\paragraph{Beside ``the apparent mobility obeys a Matthiessen sum.''}
For a channel of length $L$, width $W$ and small drain bias $V$, the claim reads
\begin{equation}
\frac1{\mu_{\rm app}}=\frac1\mu+\frac1{\mu_B},\qquad
\mu_B=\frac{v_TL}{2\phi},\qquad \phi=\frac{k_BT}{q}. \label{eq:sum}
\end{equation}
Here $q>0$, $I$ is the magnitude of the current, and $\mu_{\rm app}=IL/(WQV)$. The gate fixes the sheet charge $Q=qn_s$ at the source end, $x=0$. The premises are one parabolic, isotropic subband of mass $m$, Maxwell--Boltzmann statistics, contacts that inject thermal fluxes and absorb all arriving carriers, and a backscattering mean free path $\lambda$ independent of energy and position. The bias $V$ is taken across the channel alone.

\paragraph{Beside ``thermal velocity.''}
$v_T$ is the mean of $v_x$ over the forward half of a Maxwellian:
\begin{equation}
v_T=\frac{\int_0^\infty v\,e^{-mv^2/2k_BT}dv}{\int_0^\infty e^{-mv^2/2k_BT}dv}
=\sqrt{\frac{2k_BT}{\pi m}},\qquad
\mu_B=\frac{qL}{\sqrt{2\pi mk_BT}} .
\end{equation}
Thus $\mu_B$ contains length, temperature and mass, but no scattering length.

\paragraph{Beside ``transmission $t=\lambda/(\lambda+L)$.''}
Let $F_\pm$ be the forward and backward fluxes per unit width. Without a field,
\begin{equation}
\frac{dF_+}{dx}=\frac{dF_-}{dx}=-\frac{F_+-F_-}{\lambda}.
\end{equation}
The net flux $J=F_+-F_-$ is constant, so $F_+$ falls by $JL/\lambda$ along the channel. With injection from the source alone, $F_-(L)=0$ and $F_+(L)=J$. Hence $F_+(0)=J(1+L/\lambda)$, which gives $t$.

\paragraph{Beside ``the current has drift form.''}
Put $u=V/\phi$, and let the source inject $F_0$. Detailed balance weights the drain contribution by $e^{-u}$, so
\begin{equation}
J=tF_0(1-e^{-u}),\qquad n_sv_T=F_+(0)+F_-(0)=2F_0-J. \label{eq:flux}
\end{equation}
To zeroth order in $u$, $F_0=n_sv_T/2$, so to first order
\begin{equation}
I=WQ\,\frac{v_T}{2\phi}\,\frac{\lambda}{\lambda+L}\,V
=WQ\,\mu_{\rm app}\frac VL .
\end{equation}
Letting $L\to\infty$ identifies $\mu=v_T\lambda/(2\phi)$, and \eqref{eq:sum} follows.

\paragraph{Beside ``dimensional analysis.''}
At vanishing bias the five quantities $\mu_{\rm app},L,\lambda,v_T,\phi$ carry three dimensions: length, time and voltage. Two groups remain:
\begin{equation}
\frac{\mu_{\rm app}\phi}{v_T\lambda}=g\!\left(\frac L\lambda\right),\qquad
g(x)=\frac{x}{2(1+x)} .
\end{equation}
Dimensions fix the groups; the flux equations fix $g$. Since $\mu/\mu_B=\lambda/L$, the crossover $\mu=\mu_B$ lies at $L=\lambda$, where $\mu_{\rm app}=\mu/2$.

\paragraph{Beside ``silicon nMOS, 20 nm to 1 micrometre.''}
Take a model channel of this kind at 300 K, with assumed mass ratio $m/m_e=$ 0.2 and assumed long-channel mobility 300 cm$^2$/(V\,s). Then $v_T=$ 120 km/s and $\lambda=$ 12.9 nm. At $L=$ 20 nm, $\mu_B=$ 465 cm$^2$/(V\,s).

\begin{center}
\begin{tabular}{cccc}
$L$ (nm) & $\mu_B/\mu$ & $t$ & $\mu_{\rm app}$ (cm$^2$/(V\,s))\\ \hline
20 & 1.55 & 0.392 & 182\\
50 & 3.88 & 0.205 & 238\\
200 & 15.5 & 0.0606 & 282\\
1000 & 77.6 & 0.0127 & 296
\end{tabular}
\end{center}
The crossover length lies below the shortest gate in the table, so all four model channels are on the diffusive side.

The Matthiessen sum \eqref{eq:sum} is plotted against $L$ for this model channel, with $T=$ 300 K, $m/m_e=$ 0.2 and $\mu=$ 300 cm$^2$/(V\,s) held fixed. The apparent mobility follows $\mu_B$ in short channels and levels off towards $\mu$ in long ones. At $L=\lambda$, where the two limits cross, it is half of either.

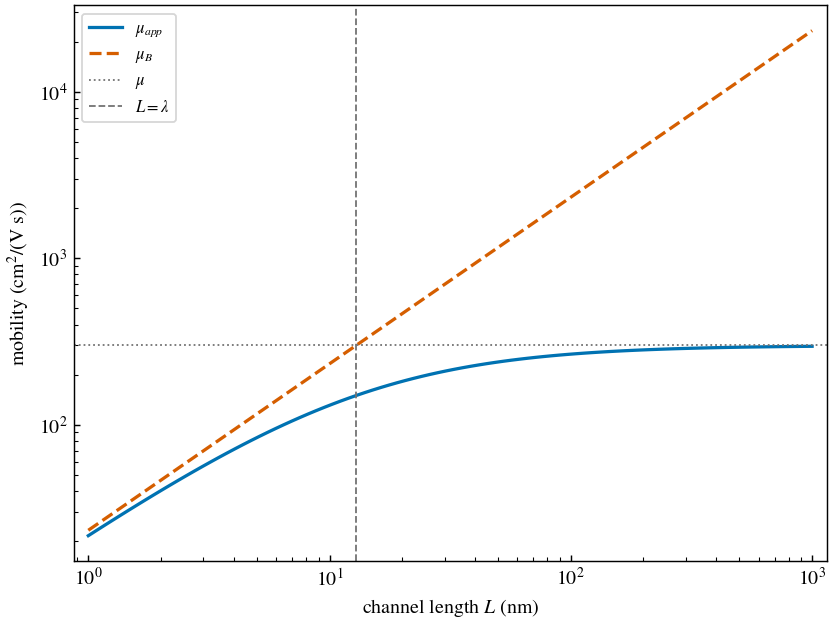

\paragraph{Beside ``long and short channels.''}
Expanding \eqref{eq:sum} gives
\begin{equation}
\mu_{\rm app}\simeq
\begin{cases}
\mu(1-\lambda/L), & L\gg\lambda,\\
\mu_B(1-L/\lambda), & L\ll\lambda .
\end{cases}
\end{equation}
The first form is low by the fraction $(\lambda/L)^2$, because $(1-x)(1+x)=1-x^2$. A one-percent error therefore corresponds to $L=10\lambda=$ 129 nm.

A vanishing $\mu_B$ does not mean a diverging resistance:
\begin{equation}
\frac VI=\frac{L+\lambda}{WQ\mu}\;\longrightarrow\;\frac{2\phi}{WQv_T}
\qquad(L\to0).
\end{equation}
At fixed $Q$, the straight line $V/I$ against $L$ extrapolates to zero at $L=-\lambda$.

\paragraph{Beside ``improve the mobility.''}
At fixed $L$, $T$ and $m$, weak scattering gives $\mu_{\rm app}\simeq\mu_B(1-\mu_B/\mu)$ and strong scattering gives $\mu(1-\mu/\mu_B)$. Between them,
\begin{equation}
\frac{d\ln\mu_{\rm app}}{d\ln\mu}=\frac{L}{L+\lambda}=1-t .
\end{equation}
At 20 nm a small fractional gain in $\mu$ is passed on with the factor 0.608.

\paragraph{Beside ``mass.''}
Define $\tau$ by $\mu=q\tau/m$ and hold it fixed. Then $\lambda=\pi v_T\tau$, and
\begin{equation}
\frac\lambda L=\sqrt{\frac{m_x}{m}},\qquad m_x=\frac{2\pi k_BT\tau^2}{L^2}.
\end{equation}
For $m\gg m_x$, $\mu_{\rm app}\simeq\mu(1-\sqrt{m_x/m})$, with $\mu\propto m^{-1}$. For $m\ll m_x$, $\mu_{\rm app}\simeq\mu_B(1-\sqrt{m/m_x})$, with $\mu_B\propto m^{-1/2}$. At 20 nm the model has $m_x/m_e=$ 0.0831.

\paragraph{Beside ``temperature.''}
Assume $\mu\propto T^{-s}$ with $s=$ 1.5, matched to the mobility above at $T_0=$ 300 K. With $\lambda_0=\lambda(T_0)$,
\begin{equation}
\frac{\lambda}{L}=\left(\frac{T_x}{T}\right)^{s-1/2},\qquad
T_x=T_0\left(\frac{\lambda_0}{L}\right)^{1/(s-1/2)} .
\end{equation}
Well above $T_x$, $\mu_{\rm app}\simeq\mu[1-(T_x/T)^{s-1/2}]$; well below it, $\mu_{\rm app}\simeq\mu_B[1-(T/T_x)^{s-1/2}]$. At 20 nm, $T_x=$ 193 K.

\paragraph{Beside ``nondegenerate.''}
Let $N=g_vmk_BT/(\pi\hbar^2)$ for $g_v$ valleys, and let $\mathcal F_j$ be the Fermi--Dirac integral normalised by $1/\Gamma(j+1)$. Then $n_s=N\mathcal F_0(\eta)$, and the injected flux is $Nv_T\mathcal F_{1/2}(\eta)/2$. A small bias differentiates the flux with respect to $\eta$, so at fixed $\lambda$ both $\mu$ and $\mu_B$ acquire the factor
\begin{equation}
r=\frac{\mathcal F_{-1/2}(\eta)}{\mathcal F_0(\eta)}\simeq
\begin{cases}
1-\dfrac{\sqrt2-1}{2}\dfrac{n_s}{N}, & n_s\ll N,\\
2\sqrt{\dfrac{N}{\pi n_s}}\left(1-\dfrac{\pi^2N^2}{24n_s^2}\right), & n_s\gg N .
\end{cases}
\end{equation}
The leading terms meet at $n_s=4N/\pi$. With assumed $n_s=$ 0.001 nm$^{-2}$ and $g_v=$ 2, $N=$ 0.0432 nm$^{-2}$ at 300 K, and the small-density correction is 0.48\%.

Cooling lowers $N$ in proportion to $T$, so $n_s=N$ at 6.94 K. At $L=$ 1000 nm the nondegenerate formula puts $T_x$ at 3.87 K, below that temperature. Cooling this longest model channel therefore reaches $n_s=N$ before the predicted ballistic crossover.

\paragraph{Beside ``low $V$.''}
Let the band fall linearly by $qV$ along the channel, with $\lambda$ unchanged. The field turns backward carriers around:
\begin{equation}
\frac{dF_+}{dx}=\frac{dF_-}{dx}=-\frac{F_+}{\lambda}+\left(\frac1\lambda+\frac uL\right)F_- .
\end{equation}
For $J=0$ this gives the Boltzmann profile $F_\pm\propto e^{ux/L}$. Setting $F_-(L)=0$ gives $1/t=1+(L/\lambda)(1-e^{-u})/u$. Insertion into \eqref{eq:flux} yields
\begin{equation}
\frac1{\mu_{\rm app}}=\frac1\mu+\frac1{\mu_B}\,\frac u2\coth\frac u2,
\qquad \frac u2\coth\frac u2\simeq1+\frac{u^2}{12}\quad(u\ll1).
\end{equation}
The linear correction cancels. The leading fractional drop of $\mu_{\rm app}$ is $t_0u^2/12$, with $t_0=\lambda/(\lambda+L)$; at 20 nm and 20 mV this estimate is 2.0\%.

For large $u$ the mean velocity is
\begin{equation}
\frac{I}{WQ}\simeq v_T\left(1-\frac{2L}{\lambda u}\right),\qquad u\gg1,\quad u\gg\frac{2L}{\lambda}.
\end{equation}
The low-bias line and the plateau $v_T$ meet at $V_x=2\phi(1+L/\lambda)$, which is 132 mV for the 20 nm model channel.